## Read cylinder and barrier of a charged dislocation in n-GaN

**Premises**

- Model n-GaN drift layer at zero bias, with one straight mixed dislocation along the $c$ axis.
- The line is neutral when empty. It holds $f$ trapped electrons per length $c$, smeared uniformly: line charge $-qf/c$, with $q>0$.
- Ionised donors of uniform density $N_D$ surround it. There are no mobile carriers for $r<R$, and the layer is neutral for $r>R$.
- $U(r)$ is the electrostatic electron energy, with $U=0$ for $r\ge R$. With $E$ the radial field, $dU/dr=qE$.
- $E$ lies in the basal plane, so $\varepsilon=\varepsilon_\perp\varepsilon_0$ is the permittivity perpendicular to $c$.

**Data**

- Given: $f=$ 0.1, $N_D=$ 10¹⁶ cm$^{-3}$.
- Assumed: $c=$ 0.52 nm, $\varepsilon_\perp=$ 9.5, and a core radius $r_0=$ 0.5 nm at which the barrier $U(r_0)$ is read.

### Wrong attempt (planar formula)

1. Neutrality: $\pi R^2N_D=f/c$, so
$$R=\sqrt{\frac{f}{\pi cN_D}},$$
which is 78.2 nm.
2. Poisson's equation: $dE/dr=qN_D/\varepsilon$. With $E(R)=0$, $E=-qN_D(R-r)/\varepsilon$.
3. Integration from $r$ to $R$:
$$U_{\text{pl}}(r)=\frac{q^2N_D}{2\varepsilon}(R-r)^2.$$

Wrong answer: $U_{\text{pl}}(r_0)=$ 57.6 meV.

### Symptom

Apply Gauss's law to a cylinder of radius $r$ around the line. The charge per length that the field of step 2 implies is
$$2\pi r\varepsilon E=-2\pi qN_D\,r(R-r)\;\to\;0\quad(r\to0).$$
It should tend to $-qf/c$. The trapped charge has vanished from the field.

### Faulty line

Step 2. $dE/dr$ is the divergence of a planar field. For a radial field in a cylinder,
$$\frac1r\frac{d(rE)}{dr}=\frac{qN_D}{\varepsilon}\qquad(0<r<R).$$
Step 1 stands, since it counts charge in the cylinder.

### Mended derivation

Integrate with $E(R)=0$ and insert $N_D=f/(\pi cR^2)$:
$$E(r)=-\frac{qf}{2\pi\varepsilon c}\left(\frac1r-\frac{r}{R^2}\right).$$
Now $2\pi r\varepsilon E\to-qf/c$ as $r\to0$, as required.

From $U(r)=-q\int_r^R E\,dr'$:
$$\boxed{U(r)=\frac{q^2f}{2\pi\varepsilon c}\left[\ln\frac Rr-\frac12\left(1-\frac{r^2}{R^2}\right)\right]},\qquad 0<r\le R.$$

The prefactor is 58.3 meV and the bracket at $r_0$ is 4.55. The model barrier is therefore $U(r_0)=$ 265 meV.

### Size of the error

Since $q^2N_DR^2/(2\varepsilon)=q^2f/(2\pi\varepsilon c)$, the prefactors cancel in the ratio:
$$\frac{U}{U_{\text{pl}}}=\frac{\ln(R/r)-\frac12(1-r^2/R^2)}{(1-r/R)^2}.$$

| Quantity at $r_0$ | Value |
|---|---|
| $U_{\text{pl}}$ (wrong) | 57.6 meV |
| $U$ | 265 meV |
| $U-U_{\text{pl}}$ | 208 meV |
| $U/U_{\text{pl}}$ | 4.61 |

The planar formula puts the barrier too low by 78.3 % of its model value.

- As $r\to R$ the ratio tends to 1: a thin shell at the depletion edge acts as a plane.
- As $r\to0$ the ratio diverges as $\ln(R/r)$: $U_{\text{pl}}$ stays finite, while the line charge gives $U$ a logarithm.

The plot below shows $U(r)$ and $U_{\text{pl}}(r)$ from the core radius $r_0$ to just inside the depletion edge $R$, for $f=$ 0.1 and $N_D=$ 10¹⁶ cm$^{-3}$. On the logarithmic $r$ axis, $U$ climbs towards the core as a nearly straight line while $U_{\text{pl}}$ levels off. Near $R$ the two curves merge and fall to zero.

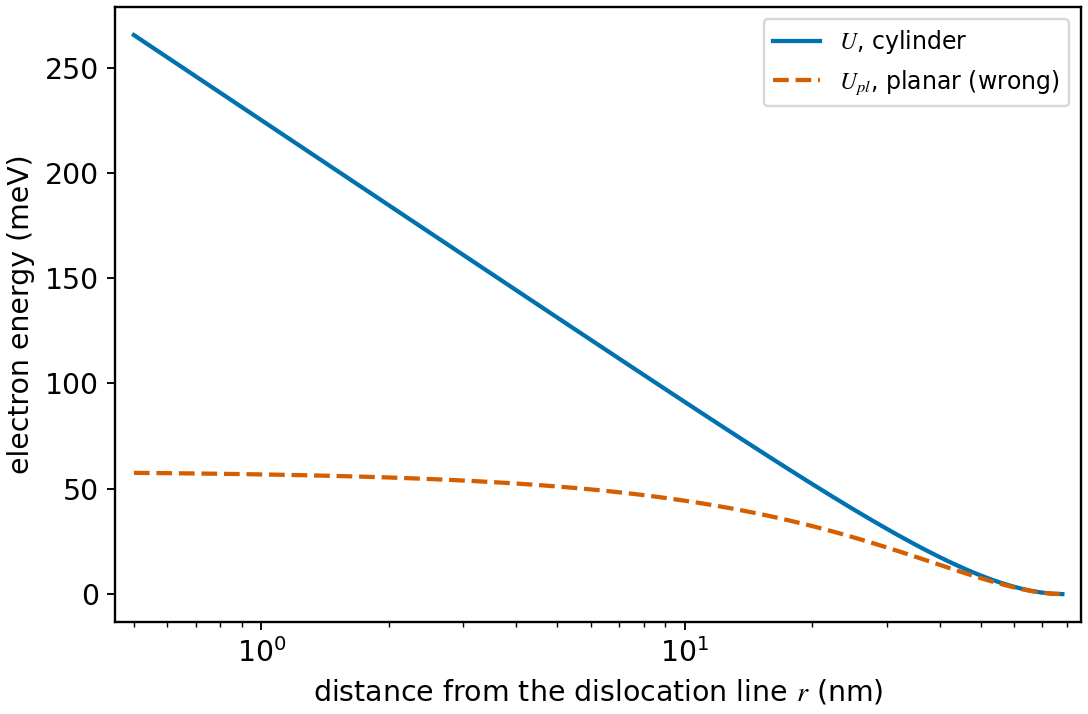

